# Haydock recursion for the absorption spectrum, with the π band of graphene at the C K edge

## 1. Premises and conventions

1. Electrons are independent. The photon is absorbed in the dipole approximation with unit polarisation vector $\boldsymbol\epsilon$, and the result is stated per core spin orbital $|c\rangle$ of energy $E_c$.
2. The final states $|f\rangle$ are eigenstates of a bounded Hermitian one-electron Hamiltonian $H$, which may contain the attraction of the core hole. Sums over $f$ are written for a finite periodic sheet and turn into integrals for an infinite one.
3. The energy $E=\hbar\omega+E_c$ is measured on the scale of $H$, and states with $E_f>E_F$ are empty.
4. A final-state half-width $\eta>0$ replaces each line by a Lorentzian. The occupation factor $\Theta(E-E_F)$ is applied after this broadening. For $\eta\to0^+$ the golden rule is recovered.

The golden rule gives the cross section

$$\sigma(\omega)=4\pi^2\alpha\,\hbar\omega\,\Theta(E-E_F)\sum_f|\langle f|\boldsymbol\epsilon\cdot\mathbf r|c\rangle|^2\,\delta(E-E_f),$$

where $\alpha$ is the fine-structure constant. Let $P$ project on the space in which $H$ acts, and define the seed $|s\rangle=P\,\boldsymbol\epsilon\cdot\mathbf r|c\rangle$. Since

$$-\frac1\pi\,\mathrm{Im}\,\frac1{E+i\eta-E_f}=\frac1\pi\,\frac{\eta}{(E-E_f)^2+\eta^2}\;\longrightarrow\;\delta(E-E_f)\qquad(\eta\to0^+),$$

completeness of the $|f\rangle$ turns the broadened sum into a resolvent element:

$$\sigma(\omega)=4\pi^2\alpha\,\hbar\omega\,\langle s|s\rangle\,\Theta(E-E_F)\,A(E),\qquad A(E)=-\frac1\pi\,\mathrm{Im}\,G(E+i\eta),$$

$$G(z)=\langle u_0|(z-H)^{-1}|u_0\rangle,\qquad |u_0\rangle=|s\rangle/\sqrt{\langle s|s\rangle}.$$

## 2. The Lanczos chain

Starting from $|u_0\rangle$, with $b_0=0$, define

$$a_n=\langle u_n|H|u_n\rangle,\qquad b_{n+1}|u_{n+1}\rangle=(H-a_n)|u_n\rangle-b_n|u_{n-1}\rangle,$$

where $b_{n+1}>0$ normalises $|u_{n+1}\rangle$. If the right side vanishes, the chain ends and the fraction below is finite.

The vectors are orthonormal by induction. Suppose this holds up to $|u_n\rangle$, and take overlaps of the right side.

- With $|u_n\rangle$ the overlap is $\langle u_n|H|u_n\rangle-a_n=0$.
- With $|u_{n-1}\rangle$ it is $\langle u_{n-1}|H|u_n\rangle-b_n$. The previous step gives $H|u_{n-1}\rangle=b_n|u_n\rangle+a_{n-1}|u_{n-1}\rangle+b_{n-1}|u_{n-2}\rangle$, so the overlap vanishes.
- With $|u_m\rangle$, $m<n-1$, it is $\langle Hu_m|u_n\rangle$. As $H|u_m\rangle$ contains no vector beyond $|u_{m+1}\rangle$, it vanishes too.

In this basis $H$ is therefore tridiagonal, with diagonal $a_0,a_1,\dots$ and off-diagonal $b_1,b_2,\dots$.

## 3. The continued fraction

Keep the first $n$ levels, $a_0,\dots,a_{n-1}$ and $b_1,\dots,b_{n-1}$, and call the resulting matrix $J_n$. Let $D_k$ be the determinant of $z-J_n$ after its first $k$ rows and columns are removed, with $D_n=1$ and $D_{n+1}=0$. Cramer's rule gives

$$G_n(z)=[(z-J_n)^{-1}]_{00}=D_1/D_0.$$

Expansion along the first remaining row gives $D_k=(z-a_k)D_{k+1}-b_{k+1}^2D_{k+2}$. Division by $D_{k+1}$ yields

$$\frac{D_k}{D_{k+1}}=z-a_k-\frac{b_{k+1}^2}{D_{k+1}/D_{k+2}},$$

and repeated insertion from $k=0$ gives

$$G_n(z)=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cfrac{b_2^2}{\ddots\;-\cfrac{b_{n-1}^2}{z-a_{n-1}}}}}.$$

Section 5 shows that $G_n\to G$ for every $z$ with positive imaginary part.

## 4. Which moments are reproduced

Let $\mu_m=\langle u_0|H^m|u_0\rangle$. Each application of $H$ moves at most one level along the chain. For $p\le n-1$ the vector $H^p|u_0\rangle$ thus stays within the first $n$ levels, and $J_n$ produces the same coefficients.

For $m\le2n-2$, split $m=p+q$ with $p,q\le n-1$. Then $\mu_m$ is the scalar product of two such vectors. For $m=2n-1$, $\mu_m$ is the matrix element of $H$ between $H^{n-1}|u_0\rangle$ and itself, and $H$ acts within these levels as $J_n$. Hence

$$\mu_m=(J_n^m)_{00},\qquad m=0,1,\dots,2n-1,$$

so $n$ levels reproduce the first $2n$ moments. In the next moment, $H^n|u_0\rangle$ has an additional component $b_1b_2\cdots b_n$ on $|u_n\rangle$, so that

$$\mu_{2n}-(J_n^{2n})_{00}=b_1^2b_2^2\cdots b_n^2.$$

## 5. Depth and broadening

Let the spectrum of $H$ lie in an interval of centre $c_0$ and width $W$. The eigenvalues of $J_n$ are expectation values of $H$ in normalised vectors, so they lie there too. Both $G$ and $G_n$ are averages of $1/(z-x)$ over normalised weights on this interval. By Section 4 the two weights give the same average for every polynomial of degree up to $2n-1$.

Write $x=c_0+\tfrac W2\cos\varphi$ and $z=c_0+\tfrac W2\cosh\zeta$, with $\zeta=\kappa+i\theta$, $\kappa>0$ and $0<\theta<\pi$, which covers the upper half-plane. Summing the geometric series for $e^{-k(\zeta\pm i\varphi)}$ gives

$$\frac1{z-x}=\frac{2}{W\sinh\zeta}\Big[1+2\sum_{k=1}^{\infty}e^{-k\zeta}\cos k\varphi\Big].$$

Here $\cos k\varphi$ is a polynomial of degree $k$ in $x$, so the terms with $k\le2n-1$ cancel in $G-G_n$. The remaining terms are at most

$$\frac{4}{W|\sinh\zeta|}\,\frac{e^{-2n\kappa}}{1-e^{-\kappa}}$$

in modulus, and each of the two averages contributes at most this amount. Moreover $|\sinh\zeta|\ge\sinh\kappa$, and $\eta=\tfrac W2\sinh\kappa\sin\theta\le\tfrac W2\sinh\kappa$. The second relation also means $\kappa\ge\kappa_0$ with $\kappa_0=\operatorname{arsinh}(2\eta/W)$. Therefore

$$|G-G_n|\le\frac{4\,e^{-2n\kappa_0}}{\eta\,(1-e^{-\kappa_0})}.$$

The right side tends to zero as $n$ grows, which proves convergence. An error of at most $\delta/\eta$ is guaranteed if

$$n\ge n_{\rm suf}=\frac1{2\kappa_0}\ln\frac{4}{\delta(1-e^{-\kappa_0})}\;\simeq\;\frac{W}{4\eta}\ln\frac{2W}{\delta\eta}\qquad(\eta\ll W).$$

A uniform chain, $a_k=a$ and $b_k=b$ with $W=4b$, shows that the factor $W/\eta$ cannot be removed in general. With $z-a=2b\cosh\zeta$, the determinant of $m$ levels is $b^m\sinh[(m+1)\zeta]/\sinh\zeta$, because this expression satisfies the recursion and the values $1$ and $z-a$ for $m=0,1$. Thus

$$G_n=\frac{\sinh n\zeta}{b\sinh(n+1)\zeta},\qquad G=\lim_{n\to\infty}G_n=\frac{e^{-\zeta}}b,$$

$$\frac{G_n-G}{G}=-\frac{(1-e^{-2\zeta})\,e^{-2n\zeta}}{1-e^{-2(n+1)\zeta}}.$$

At the band centre $\zeta=\kappa_0+i\pi/2$. The first factor of the numerator is then $1+e^{-2\kappa_0}$, and the denominator has modulus at most $1+e^{-2\kappa_0}$. The relative error is at least $e^{-2n\kappa_0}$. A relative error $\delta$ thus requires

$$n\ge n_{\rm nec}=\frac{\ln(1/\delta)}{2\kappa_0}\simeq\frac{W}{4\eta}\ln\frac1\delta\qquad(\eta\ll W).$$

For $\eta\ll W$ and fixed $\delta$, the depth $n_{\rm nec}$ of the uniform chain at its band centre scales as $W/\eta$, and the general sufficient depth $n_{\rm suf}$ does so apart from a logarithm.

## 6. The square-root terminator

Instead of cutting the chain after $n$ levels, continue it with constants $a_\infty$ and $b_\infty$. The last denominator $z-a_{n-1}$ becomes $z-a_{n-1}-b_\infty^2t(z)$, where $t$ is the end-site resolvent of the constant chain. Removing the first site of that chain leaves the same chain, so

$$t=\frac1{z-a_\infty-b_\infty^2t},\qquad b_\infty^2t^2-(z-a_\infty)t+1=0.$$

The root that decays as $1/z$ in the upper half-plane is

$$t(z)=\frac{z-a_\infty-\sqrt{z-a_\infty-2b_\infty}\,\sqrt{z-a_\infty+2b_\infty}}{2b_\infty^2},$$

with principal square roots. On the real axis it is real for $|E-a_\infty|>2b_\infty$. For $|E-a_\infty|<2b_\infty$,

$$\mathrm{Im}\,t(E+i0^+)=-\frac{\sqrt{4b_\infty^2-(E-a_\infty)^2}}{2b_\infty^2}.$$

If $t$ has a negative imaginary part, each denominator above it has a positive one, and its inverse again a negative one. If $t$ is real, the whole fraction is real except at isolated poles. The continuum of the terminated fraction therefore has the edges $a_\infty\pm2b_\infty$. The first $2n$ moments are unchanged, because they contain the first $n$ levels alone.

## 7. The π band of graphene

**Seed.** The model space is spanned by orthonormal carbon $p_z$ orbitals $|R\rangle$ on a flat honeycomb sheet normal to $z$. Dipole elements between different atoms are set to zero. The $1s$ orbital is even and $p_z$ odd under $z\to-z$, so that

$$\langle R|\boldsymbol\epsilon\cdot\mathbf r|1s\rangle=\epsilon_z\,d\,\delta_{R0},$$

with the absorber at $R=0$ and $d=\langle0|z|1s\rangle$. Hence $|u_0\rangle=|0\rangle$ up to a phase, and $\langle s|s\rangle=|\epsilon_z d|^2$.

**Band.** Let $H_0$ have zero site energies and elements $-\gamma$ between nearest neighbours, $\gamma>0$. With Bloch phases $k_1,k_2$, the two sublattices are coupled by $-\gamma f$, where $f=1+e^{ik_1}+e^{ik_2}$. The energies are $\pm\gamma|f|$, and each eigenstate has weight $\tfrac12$ on either sublattice. Averaging over $k_1$ and $k_2$,

$$G_0(z)=\Big\langle\frac{z}{z^2-\gamma^2|f|^2}\Big\rangle_{k}.$$

As $|f|$ takes all values from 0 to 3, the band extends from $-3\gamma$ to $3\gamma$. The neutral sheet has $E_F=0$.

**Moments.** In the expansion of $f^m$, distinct Fourier components carry multinomial coefficients. Parseval's theorem gives

$$\frac{\mu_{2m}}{\gamma^{2m}}=\langle|f|^{2m}\rangle_k=\sum_{k=0}^m\binom mk^2\sum_{j=0}^k\binom kj^2=\sum_{k=0}^m\binom mk^2\binom{2k}{k},$$

and odd moments vanish because the energies occur in pairs.

**Coefficients.** Symmetry of the weight under $E\to-E$ gives $a_n=0$. Put $\beta_n=b_n^2/\gamma^2$ and $x=E/\gamma$. The monic polynomials $p_0=1$, $p_1=x$, $p_{n+1}=xp_n-\beta_np_{n-1}$ satisfy $p_n(H_0/\gamma)|u_0\rangle=\gamma^{-n}b_1\cdots b_n|u_n\rangle$. Their squared norms are $N_n=\langle x^np_n\rangle$, since $p_n$ is orthogonal to all lower powers, and $\beta_n=N_n/N_{n-1}$ with $N_0=1$. Step by step:

| $n$ | $\mu_{2n}/\gamma^{2n}$ | $p_n$ | $N_n$ | $\beta_n$ |
|---|---|---|---|---|
| 1 | 3 | $x$ | 3 | 3 |
| 2 | 15 | $x^2-3$ | 6 | 2 |
| 3 | 93 | $x^3-5x$ | 18 | 3 |
| 4 | 639 | $x^4-8x^2+9$ | 30 | 5/3 |
| 5 | 4653 | $x^5-\tfrac{29}3x^3+\tfrac{52}3x$ | 88 | 44/15 |

These are six levels, $a_0,\dots,a_5$ and $b_1,\dots,b_5$. The terminator is fixed by the band edges: $a_\infty=0$ and $2b_\infty=3\gamma$.

**Core hole.** Let the core hole lower the absorber's site energy by $U$, so that $H=H_0-U|0\rangle\langle0|$. Then $a_0=-U$, and $(H-a_0)|u_0\rangle=H_0|u_0\rangle$. All later $|u_n\rangle$ are orthogonal to $|0\rangle$, so $H|u_n\rangle=H_0|u_n\rangle$. The attraction changes $a_0$ and no other coefficient, whence

$$\frac1{G(z)}=\frac1{G_0(z)}+U.$$

## 8. Numerical illustration

The model has an assumed hopping $\gamma=$ 2.8 eV. First take $U=0$ and $E=\gamma$, with assumed half-widths $\eta$ of 0.7 eV and 1.4 eV. The six-level fraction with terminator is compared with the direct average over $k_1,k_2$. With $y=\eta/\gamma$ and $x=E/\gamma$ the latter is

$$A(E)=\frac1{\pi\gamma}\Big\langle\frac{y\,(x^2+y^2+|f|^2)}{(x^2-y^2-|f|^2)^2+4x^2y^2}\Big\rangle_k.$$

The substitution $k_2=k_1/2+q$ gives $|f|^2=1+4\cos^2(k_1/2)+4\cos(k_1/2)\cos q$. The depths of Section 5 are evaluated for $W=6\gamma$ and a tolerance $\delta$ of 1 %; $n_{\rm nec}$ refers to a uniform chain of this width, and $n_{\rm suf}$ to the graphene chain cut without a terminator.

| $\eta$ (eV) | $A$, six levels (1/eV) | $A$, $k$ average (1/eV) | difference (%) | $n_{\rm nec}$ | $n_{\rm suf}$ |
|---|---|---|---|---|---|
| 0.7 | 0.0726 | 0.0776 | 6.4 | 27.7 | 51.2 |
| 1.4 | 0.0604 | 0.0616 | 1.9 | 13.9 | 23.7 |

Doubling the broadening reduces both the difference at fixed depth and the two depths.

Now add an assumed core-hole attraction $U=$ 2 eV at $\eta=$ 0.7 eV, which replaces $a_0=0$ by $a_0=-U$ in the same six-level fraction:

| $E$ | $A$ for $U=0$ (1/eV) | $A$ with the core hole (1/eV) |
|---|---|---|
| $\gamma/2$ | 0.0411 | 0.0464 |
| $\gamma$ | 0.0726 | 0.0675 |

In this model the attraction raises the π* intensity at $E=\gamma/2$ and lowers it at $E=\gamma$. Multiplication by $4\pi^2\alpha\,\hbar\omega\,|\epsilon_z d|^2$ converts each entry to the cross section per core spin orbital.

The energy $E$ is varied across the empty π* band in the plot of $A(E)$, computed from the six-level fraction with terminator for $\gamma=$ 2.8 eV and $\eta=$ 0.7 eV, without the core hole and with $U=$ 2 eV. Between the marked energies $\gamma/2$ and $\gamma$, the curve with the core hole passes from above to below the curve without it.

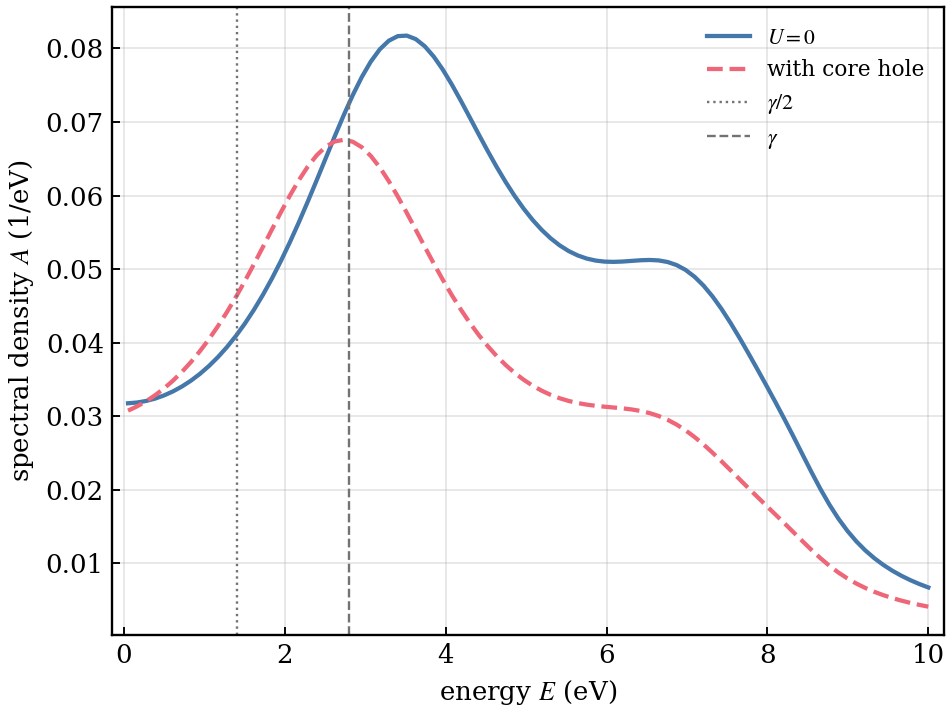

